Carrier density of a two-dimensional subband with an exponential tail

STATEMENT

Premises and conventions. Electrons occupy one two-dimensional subband with edge Ec. Its density of states g(E), counted per area and per energy and including all spin and valley degeneracy, is

g(E) = D for E ≥ Ec,
g(E) = D exp((E − Ec)/W) for E < Ec,

with constants D > 0 and W > 0. The electrons are in equilibrium at temperature T > 0 with Fermi energy EF, and each state is filled with the Fermi-Dirac probability

f(E) = 1/(1 + exp((E − EF)/kT)),

where k is the Boltzmann constant. The tail extends to E → −∞ and holds D W states per area. D, W and Ec do not depend on EF.

Define

x = (EF − Ec)/kT, t = kT/W, Φ = ₂F₁(1, t; 1 + t; −exp(−x)),

where ₂F₁ is the Gauss hypergeometric function, continued analytically to all negative arguments.

Density. The number of electrons per area is

n = D kT ln(1 + exp(x)) + D W Φ. (1)

The first term counts electrons above Ec, the second those in the tail.

Slope. At fixed T,

dn/dEF = D Φ. (2)

Characteristic energy. The energy λ = n/(dn/dEF), over which ln n changes by one at the local slope, is

λ = W + kT ln(1 + exp(x))/Φ. (3)

It exceeds both kT and W at every EF, and it tends to the larger of the two as x → −∞.

PROOF

Step 1: splitting the integral. With ε = E − Ec, the density n = ∫ g f dE becomes

n = D (A + B),
A = ∫ from 0 to ∞ of dε/(1 + exp(ε/kT − x)),
B = ∫ from −∞ to 0 of exp(ε/W) dε/(1 + exp(ε/kT − x)).

Both integrals converge: the integrand of A is below exp(x − ε/kT), and that of B is below exp(ε/W).

Step 2: the band part. The integrand of A has the antiderivative −kT ln(1 + exp(x − ε/kT)), as differentiation confirms:

d/dε [−kT ln(1 + exp(x − ε/kT))] = exp(x − ε/kT)/(1 + exp(x − ε/kT)) = 1/(1 + exp(ε/kT − x)).

The antiderivative vanishes at ε → ∞, so its value at ε = 0 gives

A = kT ln(1 + exp(x)).

Step 3: the tail part. Substitute s = exp(ε/kT), which runs from 0 to 1. Then dε = kT ds/s, and exp(ε/W) = s^(kT/W) = s^t. Hence

B = kT ∫ from 0 to 1 of s^(t−1) ds/(1 + exp(−x) s).

Euler's integral, valid for c > b > 0 and real z < 1, reads

₂F₁(a, b; c; z) = Γ(c)/(Γ(b) Γ(c − b)) ∫ from 0 to 1 of s^(b−1) (1 − s)^(c−b−1) (1 − z s)^(−a) ds.

Set a = 1, b = t, c = 1 + t and z = −exp(−x). The power of (1 − s) is then zero, and the prefactor is Γ(1 + t)/(Γ(t) Γ(1)) = t. Therefore

Φ = t ∫ from 0 to 1 of s^(t−1) ds/(1 + exp(−x) s). (4)

Comparison with B gives B = (kT/t) Φ = W Φ, because kT/t = W. Adding A and B proves (1). Euler's integral also covers z < −1, so the result holds for EF below Ec as well as above it.

Step 4: the slope. The Fermi function depends on E − EF, so ∂f/∂EF = −∂f/∂ε. Differentiation under the tail integral is allowed because |∂f/∂EF| ≤ 1/(4kT) and exp(ε/W) is integrable on ε < 0. Integration by parts gives

dB/dEF = −∫ from −∞ to 0 of exp(ε/W) (∂f/∂ε) dε
= −f(Ec) + (1/W) ∫ from −∞ to 0 of exp(ε/W) f dε
= −f(Ec) + B/W
= −f(Ec) + Φ.

The band part contributes

dA/dEF = exp(x)/(1 + exp(x)) = f(Ec).

The two edge terms cancel in the sum, which leaves dn/dEF = D Φ. This is (2). Division of (1) by (2) gives (3).

Step 5: the lower bounds on λ. The second term of (3) is positive, so λ > W. Further, ∂f/∂EF = f (1 − f)/kT, so that

kT dn/dEF = ∫ g f (1 − f) dE < ∫ g f dE = n,

and hence λ > kT.

Step 6: the limit of low density. Let y = exp(x) and let y → 0 at fixed T. Equation (4) becomes Φ = t y ∫ from 0 to 1 of s^(t−1) ds/(y + s). Three cases arise.

Case kT > W, so t > 1. As y decreases to zero, the integrand rises monotonically to s^(t−2), whose integral is 1/(t − 1). By monotone convergence Φ/y → t/(t − 1). Since ln(1 + y)/y → 1, equation (1) gives

n → D kT exp(x) [1 + 1/(t − 1)] = D kT exp(x) t/(t − 1),

where the arrow means that the ratio of the two sides tends to one. Equation (3) gives λ → W + kT (t − 1)/t = W + kT − W = kT.

Case kT < W, so 0 < t < 1. The substitution s = y r turns (4) into

Φ = t y^t ∫ from 0 to 1/y of r^(t−1) dr/(1 + r).

The integral tends to π/sin(πt), so Φ/y^t → πt/sin(πt). The band term in (1) is proportional to y in this limit and vanishes relative to y^t. With y^t = exp((EF − Ec)/W),

n → D W [πt/sin(πt)] exp((EF − Ec)/W).

In (3) the second term vanishes as y^(1−t), so λ → W.

Case kT = W, so t = 1. Direct integration of (4) gives Φ = y ln(1 + 1/y). Then ln(1 + y)/Φ → 0, and λ → W = kT.

The three cases together prove the stated limit of λ.

CONSEQUENCE FOR A TRANSISTOR

Let a gate-voltage step dVG raise EF − Ec by q dVG, where q is the elementary charge. The gate swing of the density is then

dVG/d(log₁₀ n) = ln(10) λ/q.

By the bounds on λ, this swing exceeds both ln(10) kT/q and ln(10) W/q. When kT falls below W, its low-density limit stays at ln(10) W/q and no longer follows the temperature.

NUMERICAL ILLUSTRATION

Take a model of a fully depleted silicon-on-insulator film with thickness d = 7 nm, at T = 50 K and with W = 4 meV. One subband is occupied. Its in-plane dispersion is parabolic and isotropic, with an assumed mass m = 0.2 mₑ, where mₑ is the free-electron mass, and an assumed spin and valley degeneracy G = 4. The Fermi energy is assumed to lie 10 meV below Ec.

A circle of radius κ in wave-vector space holds G κ²/(4π) states per area. With κ² = 2m(E − Ec)/ħ², the derivative with respect to E is

D = G m/(2πħ²) = 1.67 × 10¹⁴ eV⁻¹ cm⁻².

The thermal energy is kT = 4.31 meV, so t = 1.077 and x = −2.321. The hypergeometric factor is Φ = 0.2242. Equation (1) then gives:

Electrons above Ec: D kT ln(1 + exp(x)) = 6.74 × 10¹⁰ cm⁻²
Electrons in the tail: D W Φ = 1.50 × 10¹¹ cm⁻²
Total: n = 2.17 × 10¹¹ cm⁻²

The tail holds a fraction 0.690 of the electrons, more than the band above Ec. Averaged over the film thickness, the volume density is n/d = 3.10 × 10¹⁷ cm⁻³.

Equation (3) gives λ = 5.80 meV, which is above both kT and W. For the gate coupling stated above, the local swing is 13.4 mV per decade of density, against 9.92 mV per decade for ln(10) kT/q. Because t > 1 here, the swing tends to this second value as EF moves further down. These densities and swings are results of the model with its assumed mass, degeneracy and Fermi energy.

On cooling, the gate swing levels off at ln(10) W/q instead of continuing to fall with ln(10) kT/q. It is plotted against temperature for W = 4 meV, with EF held 10 meV and 40 meV below Ec. The curve for the lower Fermi energy lies closer to the larger of the two bounds.

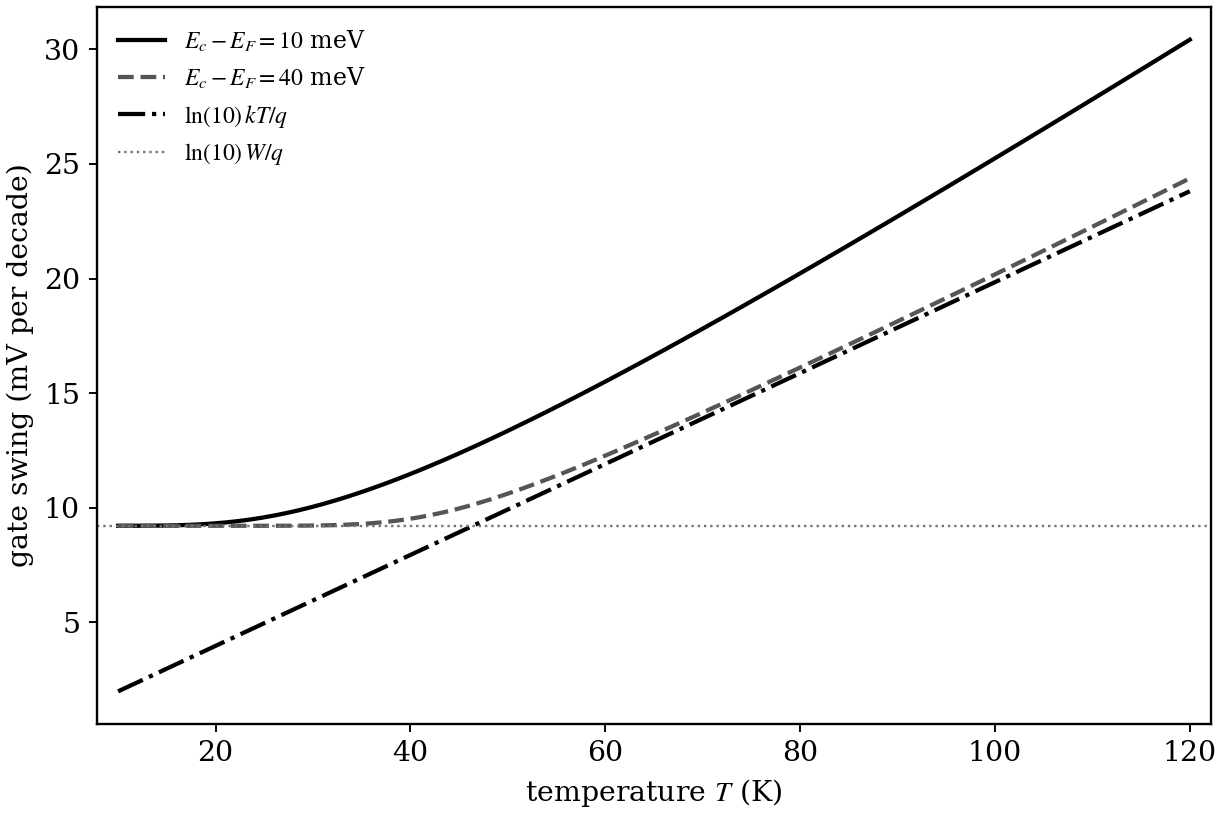

